\section*{Orientation rule for surface scattering with an ellipsoidal Fermi surface}

For a film whose only carriers form one ellipsoidal electron pocket, diffuse surface scattering adds to the resistivity, in the thick-film limit,
\begin{equation}
\Delta\rho_\infty=\frac{3}{8}\,(1-p)\,\frac{m_t}{n e^2 d}\sqrt{\frac{2E_F}{m_n}} .
\label{eq:rule}
\end{equation}
Here $m_t$ is the principal mass along the current, $m_n$ the principal mass along the film normal, $n$ the carrier density, $E_F$ the Fermi energy measured from the band minimum, $d$ the thickness and $p$ the specular fraction at each surface. For a given pocket, the orientation with the lightest mass along the current and the heaviest along the normal has the smallest excess. Eight states on the Fermi surface suffice to obtain \eqref{eq:rule} in closed form.

\subsection*{Premises and conventions}

The film fills $0<z<d$. The third principal mass, in the plane and across the current, is $m_s$. The electron charge is $-e$ with $e>0$. The premises are:
\begin{itemize}
\item The band is parabolic and its principal axes lie along the current, the normal and the third direction.
\item The electrons are degenerate and move classically between the surfaces.
\item One relaxation time $\tau$ holds for all states on the Fermi surface and for all orientations.
\item Each surface reflects a fraction $p$ specularly, with $0\le p<1$. The rest leaves the surface in equilibrium.
\item The static field $\mathcal E$ is weak, uniform and parallel to the film.
\end{itemize}

Write the Fermi wave vector and velocity components as
\begin{equation}
k_i=\frac{\sqrt{2m_iE_F}}{\hbar}\,u_i,\qquad
v_i=V_i u_i,\qquad
V_i=\sqrt{\frac{2E_F}{m_i}},\qquad i=t,n,s .
\end{equation}
The vector $\mathbf u$ has unit length. This scaling has a constant Jacobian, so the states at the Fermi energy are spread uniformly over the unit sphere of $\mathbf u$. Angle brackets denote the average over that sphere. With two spin states, the density and the density of states at the Fermi energy are
\begin{equation}
n=\frac{(2E_F)^{3/2}\sqrt{m_tm_nm_s}}{3\pi^2\hbar^3},\qquad
g_F=\frac{3n}{2E_F}.
\label{eq:n}
\end{equation}
Turning the pocket permutes the masses and leaves both quantities unchanged.

\subsection*{One state in the film}

Write the deviation from the equilibrium distribution $f_0$ as
\begin{equation}
\delta f=-e\mathcal E\tau v_t\left(-\frac{\partial f_0}{\partial\varepsilon}\right)h(z).
\end{equation}
The linearised Boltzmann equation then becomes
\begin{equation}
v_n\tau\,\frac{dh}{dz}+h=1 .
\end{equation}
In the bulk $h=1$. Specular reflection reverses $v_n$ and keeps $v_t$, because the principal axes are aligned with the film.

Let $h_+$ and $h_-$ belong to states that differ in the sign of $v_n$ alone, and let $\ell=|v_n|\tau$. The boundary conditions are $h_+(0)=p\,h_-(0)$ and $h_-(d)=p\,h_+(d)$. Reflection about the mid-plane gives $h_-(z)=h_+(d-z)$, so that
\begin{equation}
h_+(z)=1-\frac{1-p}{1-pe^{-d/\ell}}\,e^{-z/\ell}.
\end{equation}
The average of $h_+$ over the thickness is $1-a(d/\ell)$, and $h_-$ has the same average. The loss function is
\begin{equation}
a(y)=\frac{(1-p)(1-e^{-y})}{y\,(1-pe^{-y})} .
\label{eq:a}
\end{equation}

Summing the current over the Fermi surface gives the film conductivity
\begin{equation}
\sigma=e^2\tau g_F\left\langle v_t^2\,[1-a(d/\ell)]\right\rangle .
\label{eq:sigma}
\end{equation}
Without surface loss, $\langle u_t^2\rangle=1/3$ gives $\sigma_0=ne^2\tau/m_t$, and hence $\rho_0=m_t/(ne^2\tau)$.

\subsection*{The eight-state model}

Replace the sphere by eight equally weighted points,
\begin{equation}
u_t=\pm\frac{1}{\sqrt3},\qquad
u_n=\pm\frac38,\qquad
u_s=\pm\sqrt{\frac23-\frac{9}{64}},
\end{equation}
with all sign combinations. The squares add to one, so the points lie on the Fermi surface. Specular reflection maps the set onto itself, and the sum of the eight velocities is zero.

Two averages fix the choice. The value $u_t^2=1/3$ reproduces the bulk conductivity. The value $|u_n|=3/8$ is the mean normal component weighted by the contribution to the current:
\begin{equation}
\frac{\langle u_t^2|u_n|\rangle}{\langle u_t^2\rangle}
=\frac{1/8}{1/3}=\frac38 .
\label{eq:moment}
\end{equation}

All eight states share the path $\ell=\tfrac38V_n\tau$. With $\lambda_n=V_n\tau$ and $X=d/\lambda_n$, the model is solved at any thickness by
\begin{equation}
\frac{\sigma}{\sigma_0}=1-a_8,\qquad
a_8=a\!\left(\frac{8X}{3}\right),\qquad
\Delta\rho=\rho-\rho_0=\rho_0\,\frac{a_8}{1-a_8}.
\label{eq:eight}
\end{equation}

For $X\to\infty$ the exponentials vanish and $a_8\to a_\infty=\tfrac38(1-p)\lambda_n/d$. To leading order in $\lambda_n/d$,
\begin{equation}
\Delta\rho\to\rho_0a_\infty
=\frac{m_t}{ne^2\tau}\,\frac38(1-p)\,\frac{V_n\tau}{d},
\end{equation}
which is \eqref{eq:rule}. The relaxation time cancels: a longer $\tau$ lowers $\rho_0$ and raises $\lambda_n$ by the same factor. The length that enters is the mean free path along the normal, which depends on $m_n$ and not on $m_t$.

\subsection*{Why the orientation rule follows}

The loss function can be written as
\begin{equation}
a(y)=\frac{1-p}{1-pe^{-y}}\int_0^1e^{-ys}\,ds .
\end{equation}
Both factors are positive. The first does not increase with $y$ and the second decreases, so $a(y)$ decreases. It also stays below one for $y>0$.

A heavier $m_n$ lowers $V_n$, raises $X$ and lowers the loss. A lighter $m_t$ lowers $\rho_0$. Both changes reduce $\Delta\rho$ in \eqref{eq:eight}. The two masses belong to different axes, so the lightest can lie along the current while the heaviest lies along the normal. In this model the rule therefore holds at every thickness.

For masses $m_1<m_2<m_3$, the ratio of the largest to the smallest thick-film excess is
\begin{equation}
\frac{m_3/\sqrt{m_1}}{m_1/\sqrt{m_3}}
=\left(\frac{m_3}{m_1}\right)^{3/2}.
\label{eq:ratio}
\end{equation}

\subsection*{Numbers for a model pocket}

Take a model film with one electron pocket. The assumed principal masses are 0.01, 0.05 and 0.25 in units of the free-electron mass. The assumed Fermi energy is 25 meV, the assumed relaxation time 0.1 ps and the assumed specular fraction 0.2. The thickness is set to 2000 nm. The results belong to this model and not to a particular material.

Equation \eqref{eq:n} gives a density of 2.01 × 10¹⁷ cm$^{-3}$. The normal mean free path $\lambda_n$ is 93.8 nm with the lightest mass along the normal and 18.8 nm with the heaviest. The thickness exceeds ten times the longer of these.

The table lists the six orientations, with masses in units of the free-electron mass and resistivities in $\mu\Omega\,$m. The last column is the full solution \eqref{eq:eight}.

\begin{center}
\begin{tabular}{ccccc}
$m_t$ & $m_n$ & $\rho_0$ & $\Delta\rho_\infty$ & $\Delta\rho$, eight states\\
\hline
0.01 & 0.25 & 17.7 & 0.0497 & 0.0499\\
0.01 & 0.05 & 17.7 & 0.111 & 0.112\\
0.05 & 0.25 & 88.4 & 0.249 & 0.249\\
0.05 & 0.01 & 88.4 & 1.24 & 1.26\\
0.25 & 0.05 & 442 & 2.78 & 2.80\\
0.25 & 0.01 & 442 & 6.22 & 6.31
\end{tabular}
\end{center}

The excess rises from the first row to the last. The first row has the lightest mass along the current and the heaviest along the normal, and the last row has the reverse. Their thick-film values differ by the factor 125, as \eqref{eq:ratio} requires. In the last row the full eight-state excess is larger than the leading term by 1.4 percent. This difference comes from the denominator $1-a_8$ in \eqref{eq:eight}.

\subsection*{Comparison with the full ellipsoid}

For the continuous Fermi surface, put $\mu=|u_n|$. Averaging \eqref{eq:sigma} over the azimuth around the normal replaces $u_t^2$ by $(1-\mu^2)/2$, so
\begin{equation}
\frac{\sigma}{\sigma_0}=1-a_{\rm ell},\qquad
a_{\rm ell}=\int_0^1\frac32(1-\mu^2)\,
a\!\left(\frac{X}{\mu}\right)d\mu .
\label{eq:ell}
\end{equation}
The weight $\tfrac32(1-\mu^2)$ integrates to one and gives $\mu$ the mean $3/8$. Three statements connect the two descriptions.

\textbf{The thick-film limit is the same.} From \eqref{eq:a},
\begin{equation}
0\le 1-\frac{y\,a(y)}{1-p}
=\frac{(1-p)e^{-y}}{1-pe^{-y}}\le e^{-y}.
\end{equation}
Every argument $y$ in either description is at least $X$. Both $a_8$ and $a_{\rm ell}$ therefore lie between $a_\infty(1-e^{-X})$ and $a_\infty$. For the last row of the table $e^{-X}$ is 5.5 × 10⁻¹⁰, and the full ellipsoid gives an excess of 6.31 $\mu\Omega\,$m. Equation \eqref{eq:rule} is thus the leading thick-film result for the ellipsoid as well.

\textbf{The orientation rule is the same.} The function $a(X/\mu)$ decreases with $X$ for each $\mu$, so its weighted average does too. The argument given for eight states then applies unchanged to the ellipsoid.

\textbf{At finite thickness the eight states lose more current.} Expanding \eqref{eq:a} in powers of $p$ gives
\begin{equation}
a\!\left(\frac{X}{\mu}\right)=\frac{1-p}{X}
\left[\mu-(1-p)\sum_{j=1}^{\infty}p^{\,j-1}\mu\,e^{-jX/\mu}\right].
\end{equation}
Each term $\mu e^{-jX/\mu}$ has the second derivative $(j^2X^2/\mu^3)e^{-jX/\mu}>0$, so $a(X/\mu)$ is concave in $\mu$. Jensen's inequality then gives $a_{\rm ell}\le a_8$, since $a_8$ is the value at the mean $\mu=3/8$. At $d=\lambda_n$ and the same $p$, the conductivity ratio $\sigma/\sigma_0$ is 0.717 for eight states and 0.739 for the ellipsoid.

The eight-state conductivity lies below that of the full ellipsoid in thin films, and both curves merge with the thick-film form $1-a_\infty$ as the thickness grows. The figure shows $\sigma/\sigma_0$ against $X=d/\lambda_n$, with the specular fraction held at 0.2.

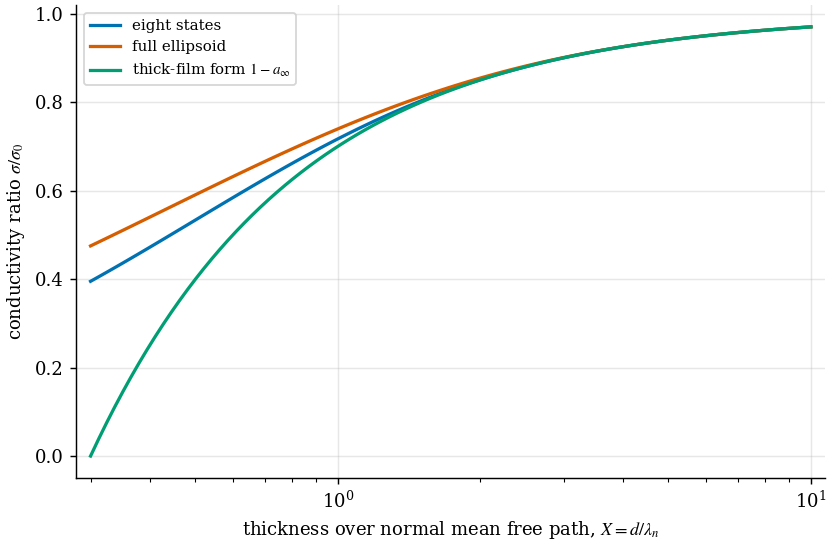

\subsection*{What is held fixed}

The comparison of orientations turns one pocket, so $n$ and $E_F$ stay constant. If the masses change at fixed $E_F$, the density varies as $\sqrt{m_tm_nm_s}$. Inserting \eqref{eq:n} into \eqref{eq:rule} gives
\begin{equation}
\Delta\rho_\infty=\frac{9\pi^2\hbar^3(1-p)}{16\,e^2d\,E_F}\,
\frac{\sqrt{m_t}}{m_n\sqrt{m_s}} .
\end{equation}
At fixed $E_F$ a heavier $m_s$ also lowers the excess, because it raises the carrier density. Under a permutation of the three masses their product is constant, and this form returns the scaling $m_t/\sqrt{m_n}$.